# Threshold pH for reducing complexed copper with formaldehyde

## Question

A model bath of the copper–EDTA kind contains the complex CuY²⁻, the uncombined ligand, formaldehyde, formate and dissolved hydroxide, under hydrogen gas and in contact with copper metal. The half-reactions, both written as reductions, are

$$\mathrm{CuY^{2-}+2e^-\rightarrow Cu+Y^{4-}}$$

$$\mathrm{2HCOO^-+H_2+2H_2O+2e^-\rightarrow 2HCHO+4OH^-}$$

(a) Write both Nernst potentials as functions of pH. (5 marks)

(b) Find the threshold pH above which formaldehyde can reduce the complex, and its change per decade of the conditional stability constant $K'$. (5 marks)

(c) Let the uncombined ligand have two forms, Y⁴⁻ and HY³⁻. Solve for the threshold in closed form. (7 marks)

(d) Evaluate the solution for four stability constants. (4 marks)

(e) Compare the model with a ligand that binds any number of protons, and with a bath of fixed total copper and total ligand. (4 marks)

**Conventions.** Potentials are reduction potentials against the standard hydrogen electrode; log is the decimal and ln the natural logarithm. The solution is ideal: an activity is a concentration divided by 1 mol/L. The hydrogen pressure is divided by 1 bar, and water and copper metal have activity 1. Stability constants are dimensionless on this scale.

**Data.** The temperature is 298.15 K. The fixed activities are:

| Quantity | Symbol | Value |
|---|---|---|
| complex CuY²⁻ | $c$ | 0.04 |
| uncombined ligand, all forms | $L$ | 0.06 |
| formaldehyde HCHO | $f$ | 0.1 |
| formate ion HCOO⁻ | $m$ | 0.5 |
| hydrogen, relative pressure | $p$ | 1 |

The following parameters are assumed: standard potential of Cu²⁺/Cu, $E_C^\circ$ = 0.34 V; standard potential of the formaldehyde half-reaction at unit hydroxide activity, $E_F^\circ$ = −1.30 V; $\mathrm{p}K_w$ = 14; and $\mathrm{p}K_a$ = 5 for HY³⁻. All numerical results below belong to this model.

## Solution (a): the two potentials

The conditional stability constant counts every uncombined form of the ligand:

$$K'=\frac{c}{uL},$$

where $u$ is the activity of free Cu²⁺. Hence $u=c/(K'L)$. At equilibrium the potential of the complexed couple equals that of Cu²⁺/Cu at this value of $u$. With the abbreviation

$$s=\frac{RT\ln 10}{F},$$

the copper potential is

$$E_C=E_C^\circ+\frac{s}{2}\log\frac{c}{K'L}.$$

For the formaldehyde couple, two electrons accompany four hydroxide ions. With hydroxide activity $w$,

$$E_F=E_F^\circ-\frac{s}{2}\log\frac{f^2w^4}{m^2p}.$$

The ionic product of water gives $\log w=\mathrm{pH}-\mathrm{p}K_w$, so

$$E_F=E_F^\circ-2s(\mathrm{pH}-\mathrm{p}K_w)-s\log\frac{f}{m}+\frac{s}{2}\log p.$$

At the given temperature $s$ = 59.16 mV. The formaldehyde potential therefore falls by $2s$ = 118.3 mV per pH unit, and the copper potential falls by $s/2$ = 29.58 mV per decade of $K'$.

## Solution (b): the threshold

The overall reaction is

$$\mathrm{CuY^{2-}+2HCHO+4OH^-\rightarrow Cu+Y^{4-}+2HCOO^-+H_2+2H_2O}.$$

It transfers two electrons, and its Gibbs energy is $-2F(E_C-E_F)$. It can proceed forwards when $E_C>E_F$. Subtracting the potentials gives

$$E_C-E_F=\frac{s}{2}\left(4\,\mathrm{pH}-B-\log K'\right),$$

with

$$B=4\,\mathrm{p}K_w+\frac{2(E_F^\circ-E_C^\circ)}{s}+2\log\frac{m}{f}+\log\frac{L}{c}+\log p.$$

First let $K'$ be a parameter independent of pH. The difference then rises with pH, and its zero is the minimum pH:

$$\boxed{\mathrm{pH}^*=\frac{B+\log K'}{4}}$$

At fixed temperature, standard potentials and activities $c,L,f,m,p$, the constant $B$ is fixed. Therefore

$$\boxed{\frac{d\,\mathrm{pH}^*}{d\log K'}=\frac14}$$

The factor $s$ has cancelled from this slope: one decade of $K'$ lowers $E_C$ by $s/2$, and a quarter of a pH unit lowers $E_F$ by the same amount.

**Numbers.** The terms of $B$, in the order written, are 56.000, -55.443, 1.398, 0.176 and 0. Their sum is $B$ = 2.131. For an assumed $\log K'$ of 16, the threshold is pH 4.533. For a constant ten times larger it is pH 4.783.

## Solution (c): two copper states and two ligand states

Dissolved copper is either free or complexed, and the uncombined ligand is either Y⁴⁻ or HY³⁻. One protonated form is the smallest addition that makes $K'$ depend on pH.

Let $y$ be the activity of Y⁴⁻, and define the pH-independent stability constant

$$K=\frac{c}{uy}.$$

The acid equilibrium gives $[\mathrm{HY^{3-}}]/[\mathrm{Y^{4-}}]=10^{\mathrm{p}K_a-\mathrm{pH}}$. With

$$q=10^{\mathrm{pH}-\mathrm{p}K_a},$$

the total uncombined ligand is $L=y(1+1/q)$, and

$$K'=\frac{K}{1+1/q}=K\frac{q}{1+q}.$$

The equality $E_C=E_F$ still requires $4\,\mathrm{pH}^*=B+\log K'$, where $K'$ is now taken at the threshold itself. Raising ten to the power of both sides gives

$$q^4\,10^{4\mathrm{p}K_a}=10^B K\frac{q}{1+q},$$

or

$$\boxed{q^3(1+q)=A,\qquad A=K\,10^{B-4\mathrm{p}K_a}}$$

For $q>0$ the left side rises from zero without bound. Each positive $A$ therefore has one positive solution.

### Closed form of the root

Write the quartic as a difference of two squares:

$$q^4+q^3-A=\left(q^2+\frac q2+v\right)^2-\left(kq+\frac{v}{2k}\right)^2,\qquad k=\sqrt{\frac14+2v}.$$

The powers $q^4$, $q^3$, $q^2$ and $q$ match for any $v$ with $k\neq0$. The constant terms match when

$$v^3+Av+\frac A8=0.$$

The left side of this cubic rises with $v$, so it has one real root. It equals $-1/512$ at $v=-1/8$ and $A/8$ at $v=0$. The root thus lies between $-1/8$ and 0, which makes $k$ real with $0<k<1/2$. Cardano's formula gives

$$v=\sqrt[3]{\Delta-\frac{A}{16}}-\sqrt[3]{\Delta+\frac{A}{16}},\qquad \Delta=\sqrt{\frac{A^2}{256}+\frac{A^3}{27}}.$$

The difference of squares splits into two quadratic factors. The factor

$$q^2+\left(\frac12-k\right)q+v\left(1-\frac1{2k}\right)$$

has positive coefficients, since $v<0$ and $2k<1$, and so has no positive root. The other factor,

$$q^2+\left(\frac12+k\right)q+v\left(1+\frac1{2k}\right),$$

has a negative constant term and one positive root:

$$\boxed{q=\frac12\left[-\left(\frac12+k\right)+\sqrt{\left(\frac12+k\right)^2-4v\left(1+\frac{1}{2k}\right)}\right]}$$

The threshold is $\mathrm{pH}^*=\mathrm{p}K_a+\log q$.

### Two slopes from one solution

Let $\theta=1/(1+q)$ be the protonated fraction of the uncombined ligand. At fixed $B$ and $\mathrm{p}K_a$, differentiation of $\ln A=3\ln q+\ln(1+q)$ gives

$$\frac{d\ln A}{d\ln q}=3+\frac{q}{1+q}=4-\theta.$$

Since $A$ is proportional to $K$,

$$\frac{d\,\mathrm{pH}^*}{d\log K}=\frac{1}{4-\theta}.$$

The conditional constant responds both to $K$ and to the shift of pH. From $K'=Kq/(1+q)$,

$$\frac{d\log K'}{d\log K}=1+\theta\,\frac{d\,\mathrm{pH}^*}{d\log K}=\frac{4}{4-\theta}.$$

The quotient of the two derivatives is

$$\frac{d\,\mathrm{pH}^*}{d\log K'}=\frac14.$$

The slope per decade of $K$ lies between $1/4$ and $1/3$. It tends to $1/3$ as $q\to0$ and to $1/4$ as $q\to\infty$. At $q=1$ the quartic gives $A=2$, the threshold is $\mathrm{pH}^*=\mathrm{p}K_a$, and the slope per decade of $K$ is $2/7$. The slope per decade of $K'$ is $1/4$ in each of these cases.

The slope of the threshold per decade of $K$ is compared with its slope per decade of $K'$ in the plot against $\log K$, with $B$ = 2.131 and $\mathrm{p}K_a$ = 5 held fixed. The first falls from near $1/3$ towards $1/4$ as the ligand at the threshold loses its proton, while the second stays at $1/4$ throughout.

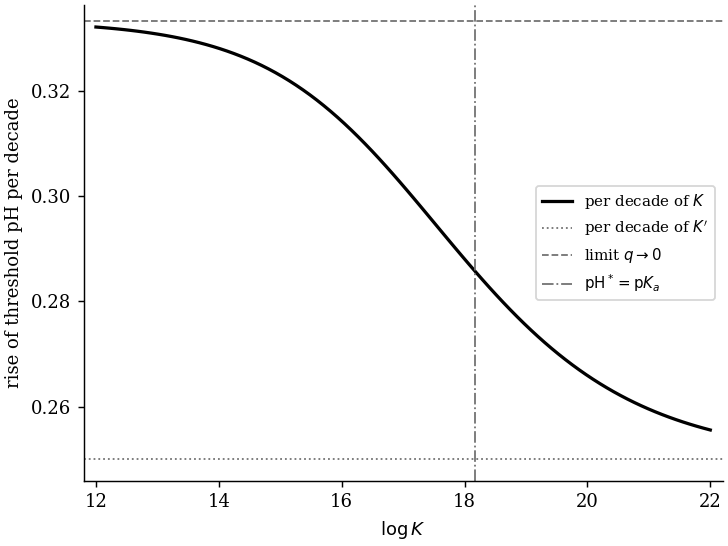

## Solution (d): numerical solution

Take assumed values of $\log K$ from 16 to 19 in unit steps. For $\log K$ = 17 the closed form proceeds through

- $A$ = 0.13507
- $v$ = −0.11402
- $k$ = 0.14816
- $q$ = 0.45300

This gives a threshold of pH 4.656. The same steps yield the whole table:

| $\log K$ | $\mathrm{pH}^*$ | $\log K'$ at threshold | $\theta$ | $d\,\mathrm{pH}^*/d\log K$ |
|---|---|---|---|---|
| 16 | 4.3477 | 15.2604 | 0.818 | 0.3143 |
| 17 | 4.6561 | 16.4938 | 0.688 | 0.3020 |
| 18 | 4.9511 | 17.6738 | 0.528 | 0.2880 |
| 19 | 5.2326 | 18.7999 | 0.369 | 0.2754 |

Between the second and third rows, $\mathrm{pH}^*$ rises by 0.2950 and $\log K'$ by 1.1800. Their quotient is 0.2500. The two increments differ from those of part (b) because the step was one decade of $K$, during which the protonated fraction changed as well.

**Check of the direction.** For the second row both potentials equal −153.1 mV at the threshold. With $K$ and the listed activities unchanged, $E_C-E_F$ is −92.97 mV one pH unit below the threshold and 105.9 mV one unit above it. The forward reaction is therefore allowed on the alkaline side. The general slope of the difference confirms this:

$$\frac{d(E_C-E_F)}{d\,\mathrm{pH}}=\frac{s}{2}(4-\theta)>0.$$

## Solution (e): comparison with the general statement

### Any number of ligand protons

Let the uncombined ligand have forms $\mathrm{H}_j\mathrm{Y}$ with $[\mathrm{H}_j\mathrm{Y}]/[\mathrm{Y}]=\beta_jh^j$, where $h=10^{-\mathrm{pH}}$ and the charges are omitted. The complex remains unprotonated. Then

$$K'=\frac{K}{\alpha},\qquad \alpha=1+\sum_j\beta_jh^j.$$

The mean number of protons on an uncombined ligand is

$$\bar n=\frac{\sum_j j\beta_jh^j}{\alpha}=-\frac{d\log\alpha}{d\,\mathrm{pH}}.$$

Differentiating $4\,\mathrm{pH}^*=B+\log K-\log\alpha$ gives, under the condition $\bar n<4$,

$$\frac{d\,\mathrm{pH}^*}{d\log K}=\frac{1}{4-\bar n},\qquad
\frac{d\,\mathrm{pH}^*}{d\log K'}=\frac14.$$

The two-form model is the case $\bar n=\theta$. Protonation changes the threshold reached at a given $K$, but it leaves the relation between $\mathrm{pH}^*$ and the conditional constant at that threshold unchanged.

### Fixed totals

The result above holds $c$ and $L$ fixed. Suppose instead that the totals $C_T=u+c$ and $L_T=c+L$ are fixed, with $f$, $m$ and $p$ as before. Then $c=C_T-u$ and $L=L_T-C_T+u$. Differentiating $\ln K'=\ln c-\ln u-\ln L$ gives

$$\frac{d\ln u}{d\ln K'}=-\frac{1}{1+u/c+u/L}.$$

The threshold depends on copper through $u$, with $4\,\mathrm{pH}^*=\text{constant}-\log u$. Hence

$$\left(\frac{d\,\mathrm{pH}^*}{d\log K'}\right)_{C_T,L_T}=\frac14\,\frac{1}{1+u/c+u/L}.$$

This slope is smaller than $1/4$ and tends to $1/4$ when both $u/c$ and $u/L$ tend to zero. For the second row of the table, $u/c+u/L$ = 8.9 × 10⁻¹⁶, so the two slopes agree to better than one part in a million.

**Final answer.** At fixed temperature, standard potentials and activities $c,L,f,m,p$, the minimum pH is $(B+\log K')/4$, with $K'$ taken at the threshold. It rises by $1/4$ unit per decade of $K'$.